# By-product build-up in a thick resist during post-exposure bake

## Problem

A chemically amplified positive resist for plating moulds is $L=$ 10 µm thick. During the post-exposure bake, acid cleaves protecting groups from the polymer, and each cleavage releases one molecule of a volatile by-product. The by-product leaves through the top surface. If it accumulates beyond its solubility, gas bubbles can grow and lift the film as blisters.

The resist is a model system. Its data are:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| film thickness | $L$ | 10 µm | given |
| bake time | $t_b$ | 300 s | given |
| protecting groups before the bake | $c_p$ | 2000 mol/m³ | assumed |
| fraction cleaved by the end of the bake | $x$ | 0.5 | assumed |
| by-product diffusivity at bake temperature | $D$ | 1 µm²/s | assumed |
| by-product solubility at bake temperature | $c_s$ | 100 mol/m³ | assumed |

**Questions**

1. What are the steady by-product concentrations at the bottom of the film and on average through its thickness?
2. Below what thickness does the steady concentration stay under $c_s$ everywhere? Does this film pass?
3. Does the bake last long enough for the steady result to matter, and when does the bottom of the film reach $c_s$?
4. The acid content is now lowered so that the same fraction $x$ is cleaved at the same temperature, but more slowly. What bake time keeps the full 10 µm film below $c_s$?

## Premises and conventions

The coordinate $z$ runs upwards from the substrate at $z=0$ to the free surface at $z=L$. The concentration $c(z,t)$ is the amount of dissolved by-product per volume of film.

- The exposed field is wide compared with $L$, so diffusion is one-dimensional.
- Cleavage proceeds at the same constant rate at every depth. The generation rate $G$ is therefore uniform during the bake.
- $D$ and $L$ are constant, and the by-product follows Fick's law.
- The substrate is sealed: no by-product crosses $z=0$.
- Purge gas keeps the surface concentration at zero, so $c(L,t)=0$.
- The film contains no by-product when the bake starts.

The solubility $c_s$ is the dissolved concentration in equilibrium with pure by-product gas at the ambient pressure. The dissolved concentration is taken to obey Henry's law, and the by-product is taken to be the sole gas that a bubble can contain. The film is taken to be free of internal stress and soft enough at bake temperature that a bubble closes unless its gas holds at least the ambient pressure.

These premises give the blister criterion. The gas in an open bubble is at ambient pressure or above. Where $c<c_s$, the film around it is in equilibrium with a lower gas pressure than that, so the bubble loses gas and shrinks. Keeping $c<c_s$ everywhere is thus sufficient to prevent blister growth. Where $c>c_s$, this argument no longer excludes growth. "Blister-free" below means $c<c_s$ everywhere during the bake.

## Solution

### Generation rate

A fraction $x$ of the groups is cleaved at a constant rate during $t_b$, with one by-product molecule per group:

$$G=\frac{x\,c_p}{t_b}$$

With the data,

$$G=\frac{0.5\times 2000\ \mathrm{mol\,m^{-3}}}{300\ \mathrm{s}}=3.33\ \mathrm{mol\,m^{-3}\,s^{-1}}$$

### 1. Steady profile

In the steady state, everything generated between the substrate and height $z$ must flow upwards through the plane at $z$, because the substrate is sealed. The upward flux is therefore $J(z)=Gz$. Fick's law gives

$$-D\,\frac{dc}{dz}=Gz$$

Integrating from $z$ up to the surface, where $c=0$, gives

$$c_\infty(z)=\int_z^L\frac{G s}{D}\,ds=\frac{G\,(L^2-z^2)}{2D}$$

The profile is a parabola that is flat at the substrate and falls towards the surface. Its largest value is at the bottom:

$$c_\infty(0)=\frac{GL^2}{2D}$$

The average over the thickness is

$$\bar c_\infty=\frac1L\int_0^L c_\infty(z)\,dz=\frac{G}{2DL}\left(L^3-\frac{L^3}{3}\right)=\frac{GL^2}{3D}$$

In the numerical values the µm² cancel:

$$c_\infty(0)=\frac{3.33\ \mathrm{mol\,m^{-3}\,s^{-1}}\times(10\ \mathrm{\mu m})^2}{2\times 1\ \mathrm{\mu m^2\,s^{-1}}}=167\ \mathrm{mol\,m^{-3}}$$

$$\bar c_\infty=\tfrac23\,c_\infty(0)=111\ \mathrm{mol\,m^{-3}}$$

Both values exceed the assumed solubility of 100 mol/m³.

### 2. Blister-free thickness

Since the bottom has the highest concentration, the whole steady profile lies below $c_s$ exactly when $c_\infty(0)<c_s$:

$$\frac{GL^2}{2D}<c_s\quad\Longleftrightarrow\quad L<L_{\max}=\sqrt{\frac{2Dc_s}{G}}$$

For this bake,

$$L_{\max}=\sqrt{\frac{2\times 1\ \mathrm{\mu m^2\,s^{-1}}\times 100\ \mathrm{mol\,m^{-3}}}{3.33\ \mathrm{mol\,m^{-3}\,s^{-1}}}}=7.75\ \mathrm{\mu m}$$

The film of 10 µm is thicker than this and fails the criterion.

The average must not replace the bottom value here. Setting $\bar c_\infty=c_s$ would give $\sqrt{3Dc_s/G}=$ 9.49 µm. In a film of that thickness the bottom concentration is $\tfrac32c_s$, so its lower part is supersaturated even though its average is exactly at the solubility.

### 3. Is the bake long enough?

Before the steady state is reached, the concentration obeys

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2}+G$$

Write the shortfall from the steady profile as $u=c_\infty-c$. The source cancels, which leaves

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial z^2},\qquad \left.\frac{\partial u}{\partial z}\right|_{z=0}=0,\qquad u(L,t)=0,\qquad u(z,0)=c_\infty(z)$$

The shortfall starts positive inside the film. By the maximum principle for the diffusion equation it stays positive there at every finite time, so $c<c_\infty$ below the surface. The condition $L<L_{\max}$ is therefore sufficient for any bake time. It is necessary for the steady state, but a thicker film could pass if its bake ended early enough.

To find the time scale, expand $u$ in functions that meet both boundary conditions:

$$u(z,t)=\sum_{n=0}^{\infty}a_n\cos(k_nz)\,e^{-Dk_n^2t},\qquad k_n=\frac{(2n+1)\pi}{2L}$$

These cosines are orthogonal on $0<z<L$, and each has a squared integral of $L/2$. Two integrations by parts, with $\cos k_nL=0$ and $\sin k_nL=(-1)^n$, give

$$a_n=\frac2L\int_0^L\frac{G(L^2-z^2)}{2D}\cos(k_nz)\,dz=\frac{2G(-1)^n}{DLk_n^3}=\frac{GL^2}{2D}\,\frac{32(-1)^n}{\pi^3(2n+1)^3}$$

At the bottom, with the relaxation time $\tau=4L^2/(\pi^2D)$,

$$\frac{c(0,t)}{c_\infty(0)}=1-\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\,e^{-(2n+1)^2t/\tau}$$

For this film,

$$\tau=\frac{4\times(10\ \mathrm{\mu m})^2}{\pi^2\times 1\ \mathrm{\mu m^2\,s^{-1}}}=40.5\ \mathrm{s}$$

The terms of the sum alternate in sign and shrink in size, so the first term bounds the shortfall. At the end of the bake the bottom lies below its steady value by at most

$$\frac{32}{\pi^3}e^{-t_b/\tau}=0.063\ \%$$

of that value. The steady result therefore describes the end of this bake.

The time at which the bottom reaches $c_s$ follows from the $n=0$ term:

$$t_s\approx\tau\ln\frac{32}{\pi^3\,[1-c_s/c_\infty(0)]}=38.4\ \mathrm{s}$$

Solving with the terms up to $n=8$ gives 38.4 s. The concentration at the bottom rises throughout the bake: $\partial c/\partial t$ also obeys the source-free diffusion equation, starts at $G>0$ inside the film and is zero at the surface, so the maximum principle keeps it positive. Once past $c_s$, the bottom remains supersaturated until the bake ends.

### 4. A slower bake for the full thickness

At fixed temperature $D$ and $c_s$ keep their values. Spreading the same cleavage over a longer time $t_b'$ lowers the generation rate to $G'=xc_p/t_b'$. Put this into the condition at the bottom:

$$\frac{xc_p}{t_b'}\,\frac{L^2}{2D}\le c_s\quad\Longleftrightarrow\quad t_b'\ge t^*=\frac{xc_pL^2}{2Dc_s}$$

Equality is allowed because the concentration at any finite time is below its steady value. With the data,

$$t^*=\frac{0.5\times 2000\ \mathrm{mol\,m^{-3}}\times(10\ \mathrm{\mu m})^2}{2\times 1\ \mathrm{\mu m^2\,s^{-1}}\times 100\ \mathrm{mol\,m^{-3}}}=500\ \mathrm{s}$$

A bake of this length, with the acid content lowered to match, keeps the model film below $c_s$ at every depth. Because $t^*\propto L^2$, doubling the film thickness multiplies this bake time by four.

Spreading the same cleavage over $t^*=$ 500 s instead of 300 s lowers the build-up at the bottom of the film, plotted here as $c(0,t)$ over the first 300 s of both bakes, with $L=$ 10 µm, $D=$ 1 µm²/s, $c_p=$ 2000 mol/m³ and $x=$ 0.5 held fixed. In the original bake the concentration crosses $c_s$ at $t_s$ and levels off well above it, while in the slower bake it approaches $c_s$ from below.

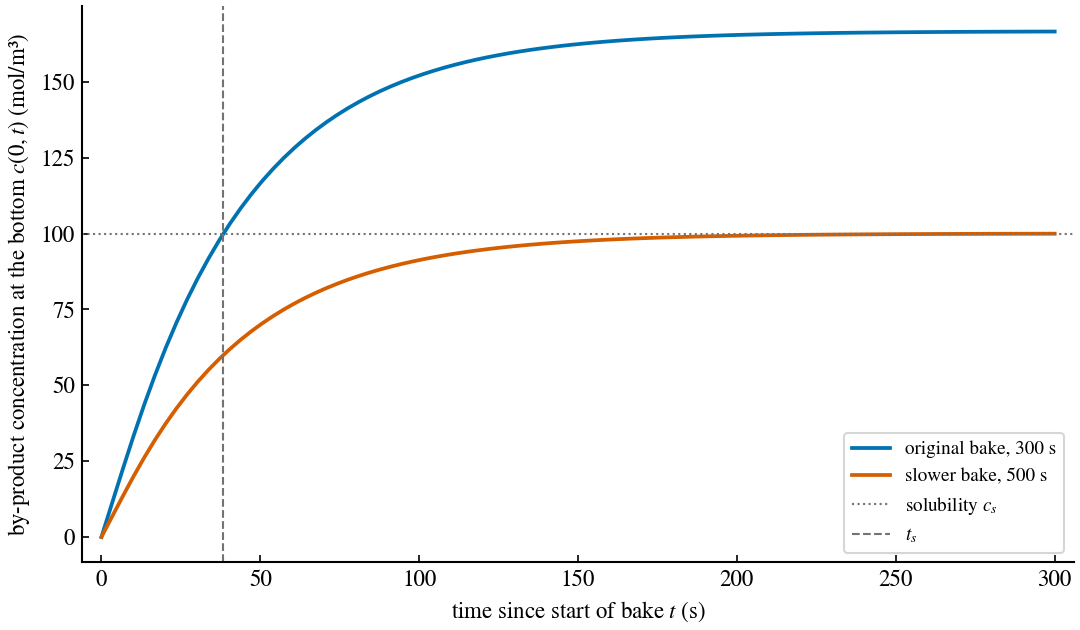

## Results

| Quantity | Formula | Model value |
|---|---|---|
| steady concentration at the bottom | $GL^2/(2D)$ | 167 mol/m³ |
| steady average concentration | $GL^2/(3D)$ | 111 mol/m³ |
| blister-free thickness for the original bake | $\sqrt{2Dc_s/G}$ | 7.75 µm |
| time at which the bottom reaches $c_s$ | from the series | 38.4 s |
| sufficient bake time for the full film | $xc_pL^2/(2Dc_s)$ | 500 s |

The original bake takes the 10 µm film above the solubility limit. The slower bake delivers the same deprotection and meets the criterion.